Trans influence from a shared metal orbital: limits and scaling

**Model and conventions**

A hydride and a chloride stand trans to each other on a Rh(III) centre. The model keeps three orthonormal orbitals: one empty metal σ orbital M, a hydride donor orbital (index 1) and a chloride donor orbital (index 2). Each donor brings two electrons. The other ligands and all electron repulsion beyond the orbital energies are left out.

Both donors are assumed to lie at the same energy, which is taken as zero, and M lies at Δ ≥ 0. Orbital phases are chosen so that the matrix elements between M and the donors are −b₁ and −b₂, with b₁, b₂ > 0. The donors do not couple directly. In the order M, 1, 2 the Hamiltonian has the rows

(Δ, −b₁, −b₂), (−b₁, 0, 0), (−b₂, 0, 0).

Define B = √(b₁² + b₂²). The donor combination (b₂φ₁ − b₁φ₂)/B has no coupling to M and stays at zero energy. The orthogonal combination (b₁φ₁ + b₂φ₂)/B couples to M by −B. The remaining two-level problem gives

E± = Δ/2 ± R, R = √(b₁² + b₂² + Δ²/4).

Since E₋ < 0 < E₊, the four electrons fill E₋ and the nonbonding level. The binding energy W, measured from four electrons on uncoupled donors, is

W = −2E₋ = 2R − Δ.

The bond order pᵢ is the sum over occupied orbitals of occupation × coefficient on M × coefficient on donor i. The total energy −W contains the term −2bᵢpᵢ, so the Hellmann–Feynman theorem gives pᵢ = ½ ∂W/∂bᵢ. Likewise the metal population is q = −∂W/∂Δ. Hence

pᵢ = bᵢ/R, q = 1 − Δ/(2R), p₁² + p₂² + (1 − q)² = 1.

At Δ = 0 these become W = 2B, pᵢ = bᵢ/B and p₁² + p₂² = 1. For any Δ ≥ 0,

∂p₂/∂b₁ = −b₁b₂/R³ < 0,

so strengthening the hydride coupling at fixed b₂ and Δ weakens the chloride bond. The expression is symmetric in the two donors, so the influence is mutual.

**Dimensional analysis**

The model has three parameters, all energies, and therefore two independent dimensionless ratios. Multiplying b₁, b₂ and Δ by a common factor multiplies W by that factor and leaves p₁, p₂ and q unchanged.

The solution reduces the count further for two quantities. W/B depends on Δ/B alone. The trans influence can be measured by the ratio T of p₂ to its value at b₁ = 0, with b₂ and Δ held fixed:

T = 1/√(1 + x²), x = b₁/s, s = √(b₂² + Δ²/4).

All hydride couplings, chloride couplings and gaps thus fall on one curve T(x). The energy s is the scale that b₁ must reach to compete for the metal orbital.

**Hydride coupling b₁**

Expanding the inverse square root for small x, and in powers of 1/x for large x, gives

b₁ ≪ s: T ≈ 1 − x²/2
b₁ ≫ s: T ≈ 1/x − 1/(2x³).

A weak trans partner acts in second order. A strong one reduces the chloride bond order in inverse proportion to its own coupling, while p₁ tends to 1. The leading forms 1 and 1/x meet at x = 1, that is at b₁ = s, where T = 1/√2. The slope of T is steepest earlier, where d²T/dx² = 0, at x = 1/√2.

The meeting of the leading forms 1 and 1/x at b₁ = s is shown on logarithmic axes, with the full T(x) beside the lower of the two forms. The single curve holds for every choice of b₂ and Δ, since both enter only through s. It stays below the corner where the forms meet and approaches them on either side.

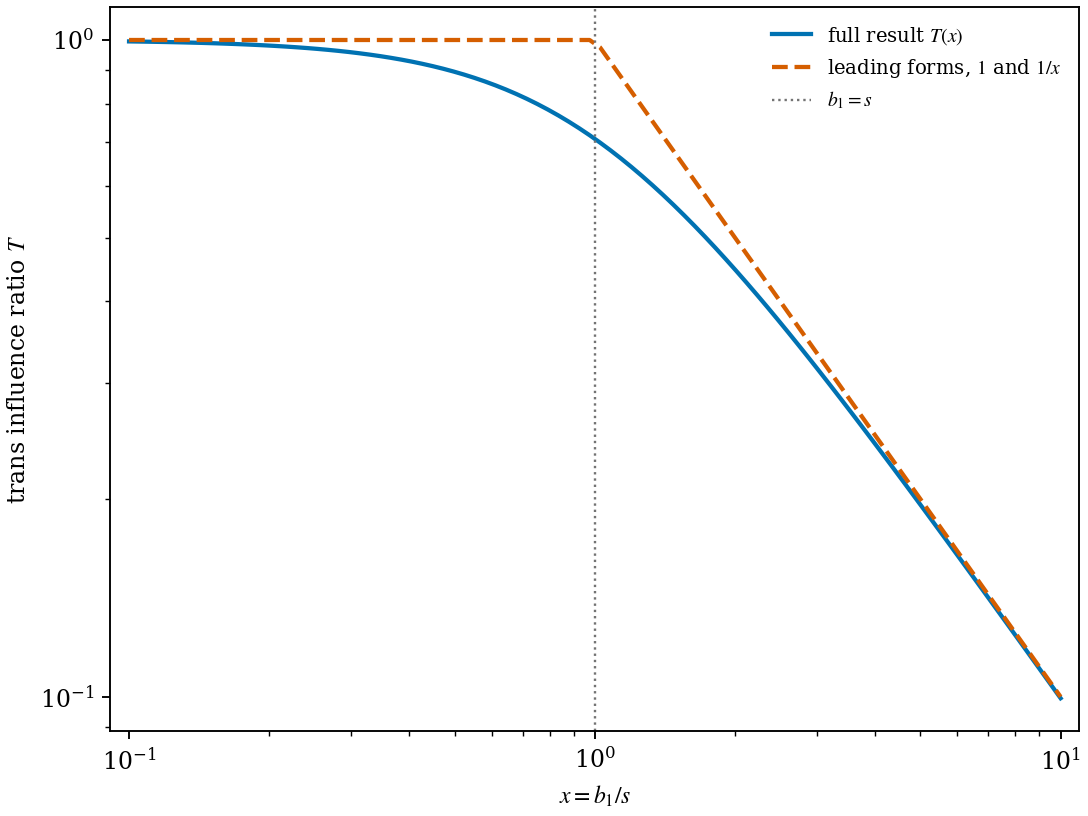

**Chloride coupling b₂**

Let g = √(b₁² + Δ²/4), so that p₂ = b₂/√(g² + b₂²). Then

b₂ ≪ g: p₂ ≈ (b₂/g)[1 − b₂²/(2g²)]
b₂ ≫ g: p₂ ≈ 1 − g²/(2b₂²).

The leading forms meet at b₂ = g. The energy gained by switching on b₂ beside an existing b₁ is

A = 2√(g² + b₂²) − 2g,

with the limits

b₂ ≪ g: A ≈ b₂²/g − b₂⁴/(4g³)
b₂ ≫ g: A ≈ 2b₂ − 2g + g²/b₂.

Here the leading forms b₂²/g and 2b₂ meet at b₂ = 2g. The energy and the bond order therefore have crossovers that differ by a factor of two.

**Metal–donor gap Δ**

Expanding R at fixed B gives

Δ ≪ B: W ≈ 2B − Δ + Δ²/(4B), pᵢ ≈ (bᵢ/B)[1 − Δ²/(8B²)]
Δ ≫ B: W ≈ 2B²/Δ − 2B⁴/Δ³, pᵢ ≈ (2bᵢ/Δ)(1 − 2B²/Δ²).

The leading forms of W meet at Δ = B and those of pᵢ at Δ = 2B. At large Δ the leading term of W is the sum of 2b₁²/Δ and 2b₂²/Δ, and each bond order depends on its own coupling. The bonds are then additive, and competition enters through the next term. For the trans influence,

Δ → 0: T ≈ (b₂/B)[1 + b₁²Δ²/(8b₂²B²)]
Δ → ∞: T ≈ 1 − 2b₁²/Δ².

A larger gap weakens the trans influence. If b₁ > b₂, the condition x = 1 is met at Δ = 2√(b₁² − b₂²). If b₁ < b₂, x stays below 1 at every gap.

**Numbers for hydride trans to chloride**

The following parameters are assumed for the model: b₁ = 2.0 eV, b₂ = 1.2 eV and Δ = 1.5 eV. The results belong to this model and are not measured properties of a rhodium complex.

The scales are B = 2.33 eV, R = 2.45 eV and s = 1.42 eV. They give

W = 3.40 eV
p₁ = 0.816, p₂ = 0.490, q = 0.694
x = 1.41, T = 0.578.

Since x > 1, the hydride coupling lies on the strong side of its crossover. The gap at which x would fall to 1 is 3.20 eV, above the assumed Δ. The assumed Δ is also below B, and the three-term small-gap formula gives W ≈ 3.41 eV.

Replacing the hydride by a second chloride with the same b₂ and Δ gives p₂ = 0.647. The chloride bond order trans to hydride is thus 24% lower than trans to chloride. The energy A gained by switching on b₂ is 0.628 eV trans to hydride, 0.881 eV trans to chloride and 1.33 eV with no trans partner.

Varying b₁ at the same b₂ and Δ, with further assumed values, traces the curve. The last column uses the two-term form for small x when x < 1 and the one for large x when x > 1.

| b₁ / eV | x | T | Two-term form |
|---|---|---|---|
| 0.3 | 0.212 | 0.978 | 0.978 |
| 0.7 | 0.495 | 0.896 | 0.878 |
| 2.0 | 1.41 | 0.578 | 0.530 |
| 6.0 | 4.24 | 0.230 | 0.229 |

The two-term form deviates more from T in the two middle rows, which lie nearer the crossover, than in the first and last rows.